# Choosing a hopping energy that keeps a spin pair in its singlet at 77 K

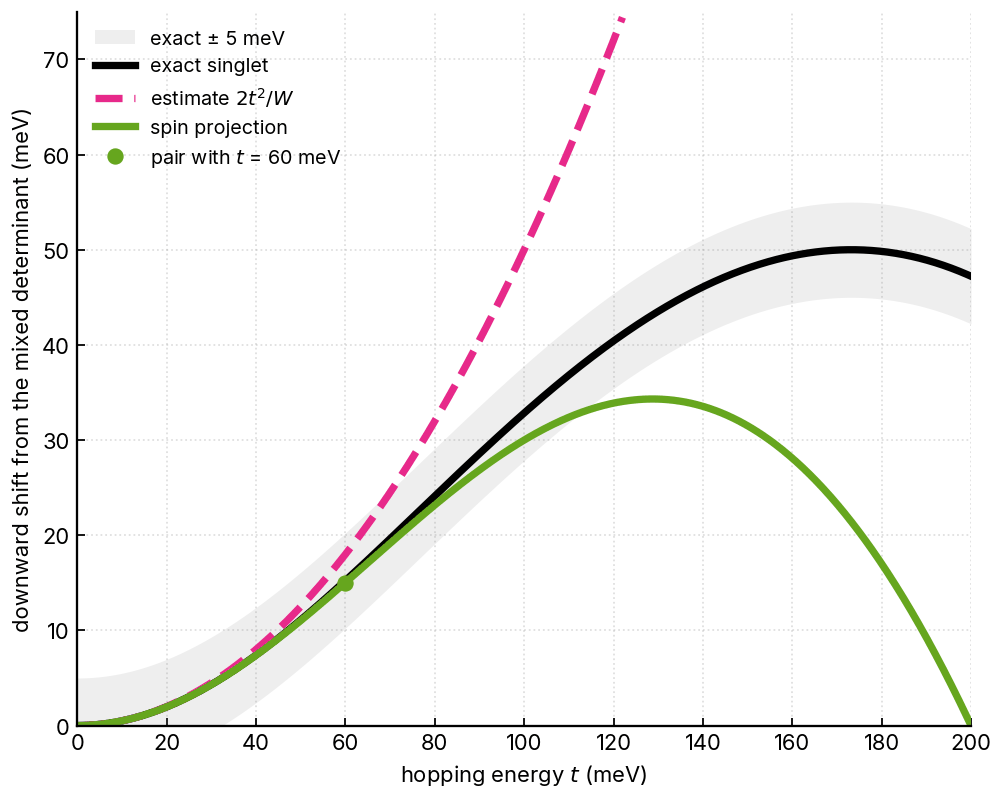

Two neighbouring dangling bonds on hydrogen-terminated silicon hold one electron each. Suppose you want the neutral pair to sit in its singlet state, with the spins paired, at liquid-nitrogen temperature, and you accept at most 1 % of pairs in the triplet. The quantity you can influence, through the placement of the bonds, is the hopping energy $t$. How large should it be?

The deciding quantity is the singlet–triplet gap $J$. It isn't plotted, but two of the curves add up to it.

## Where the gap is in the figure

The zero of the vertical axis is the energy of the "mixed determinant", the simplest spin-polarised description: one electron up on one side, one down on the other. This state is part singlet and part triplet, so its energy lies between the two.

- **Down to the singlet:** the black curve gives this distance, solved exactly within a two-site model.
- **Up to the triplet:** the dashed magenta curve gives this one. Parallel spins can't share a site, so hopping gains the triplet nothing. The mixed determinant, with its orbitals optimised, gains $2t^2/W$, where $W = 400$ meV is the cost of moving one electron onto the other site.

The dashed curve therefore has two roles. As an estimate of the shift down to the singlet it soon runs too high, but as the distance up to the triplet it is exact in this model. Hence

$$J = (\text{black height}) + (\text{magenta height}).$$

## The gap you need

The triplet has three states and the singlet one, so the ratio of their populations is $3e^{-J/kT}$. For a triplet share of 1 % this ratio must be $1/99$, which gives

$$J = kT\,\ln(297) = 5.69\,kT.$$

At 77 K, $kT = 6.64$ meV, and the required gap is 38 meV.

## Reading three candidates

Each height can be read to about ±1 meV. Adding the two errors in the worst case gives ±2 meV for the sum.

| $t$ (meV) | magenta (meV) | black (meV) | $J$ (meV) | triplet share at 77 K |
|---|---|---|---|---|
| 60 | 18 | 15 | 33 ± 2 | 1.5–2.7 % |
| 80 | 32 | 24 | 56 ± 2 | 0.05–0.09 % |
| 90 | 40 | 29 | 69 ± 2 | about 0.01 % |

The pair marked by the green dot misses the target. An increase in $t$ by one third cuts the triplet share by a factor of about 30, because $J$ grows nearly as $t^2$ and then enters an exponential.

Between the first two rows $J$ rises by 23 meV over 20 meV of hopping. Linear interpolation puts the required 38 meV at $t \approx 64$ meV, and the reading error of ±2 meV in $J$ becomes about ±2 meV in $t$.

## Margin for what the model leaves out

The curves omit direct exchange, the part of the electron repulsion that favours parallel spins. It lowers $J$ by roughly twice its own size. Estimates with simple site orbitals put it at 3 to 4 meV for the pair at $t = 60$ meV, so $J$ loses up to 8 meV there.

Moving the bonds closer raises this loss too. Hopping grows roughly with the overlap of the site orbitals and exchange with its square, so the loss should grow about as $t^2$:

- **At 80 meV** it is about 14 meV. With 2 meV more for reading, 40 meV remain, just above the required 38.
- **At 90 meV** it is about 18 meV. Then 49 meV remain, and the triplet share is about 0.2 %.

The scaling is rough, so the room at 90 meV matters. That pair would still meet the target with a direct exchange of 14 meV, more than three times the estimate at 60 meV.

## Why not simply go higher?

A larger $t$ always widens the gap in this model, but it also makes the pair harder to calculate. In practice you would check a real geometry with a single-determinant method and correct the result by spin projection, which extracts the singlet part of the mixed determinant. The green curve shows the shift that this correction gives. The grey band marks agreement with the exact singlet to within 5 meV.

Follow the green curve to the right until it drops through the lower edge of the band. That crossing is your upper limit for $t$ if 5 meV is the accuracy you need. At 90 meV the green curve is still within about 2 meV of the black one.

Room temperature allows a larger error. At 300 K, $kT = 25.9$ meV, and the 1 % target requires $J \approx 147$ meV, which the model reaches just above $t = 140$ meV. There the green curve runs about 13 meV below the black one, only half of $kT$. It also errs on the safe side, because projection makes the gap look too small. The harder question is direct exchange: the same scaling would take some 45 meV from the gap, so calculate it for the real geometry before choosing $t$.

## The choice

For 77 K, aim for $t \approx 90$ meV and treat 80 meV as the floor. These values belong to a rigid lattice and to $W = 400$ meV, a rough illustrative figure for silicon. Moving the bonds closer to raise $t$ also strengthens the attraction between the charges on the two sites. That lowers $W$ and widens the gap further, but it brings the limit of spin projection to a smaller $t$. Recompute $W$ for the spacing you choose before fixing the design.